# Which exciton state should I pick for a probe at a given electron–hole distance?

You have three states and a process that works only when electron and hole are a certain distance apart. Mark that distance on the horizontal axis, go straight up, and take the highest curve. For a narrow window, height times width is the probability of finding the pair there.

The curves are exact solutions for an electron and hole attracting as $1/r$ in a plane of zero thickness; $m$ counts the angular momentum. For a reduced mass of 0.08 electron masses and a dielectric constant of 10, the length unit $a$ is 6.6 nm.

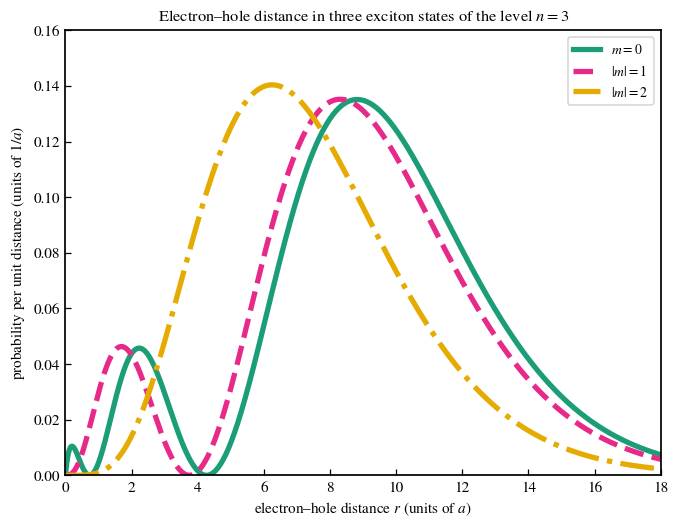

**Probe near 40 nm (about $6a$): take $|m|=2$.** In a window $1a$ wide, yellow gives about $0.14\times1=14\%$, magenta about 8%. To find how far out this choice holds, follow yellow down its right side until magenta overtakes it, and multiply that distance by 6.6 nm.

**Probe near 7 nm (about $1a$): take $|m|=1$.** Magenta is well up its first hump there, while teal has barely left a zero.

**Contact, or light absorption at a dipole-allowed gap: take $m=0$.** Every curve starts at zero because a ring of radius $r$ shrinks with $r$. Divide out that factor and only teal stays finite at the origin, hence its tiny first hump.

At 60 nm (about $9a$), teal and magenta are nearly level, so let something else decide. If you want to create the pair directly with light, that favours $m=0$.

Energy won't decide for you: in this model all three states are equally bound. Yellow's main peak sits closer in, but the other two have inner humps, where $1/r$ is large. The average of $1/r$ comes out the same for all three.

In a real layer, finite thickness or non-uniform screening changes the $1/r$ law and splits these energies. Then recompute the curves before trusting a close call.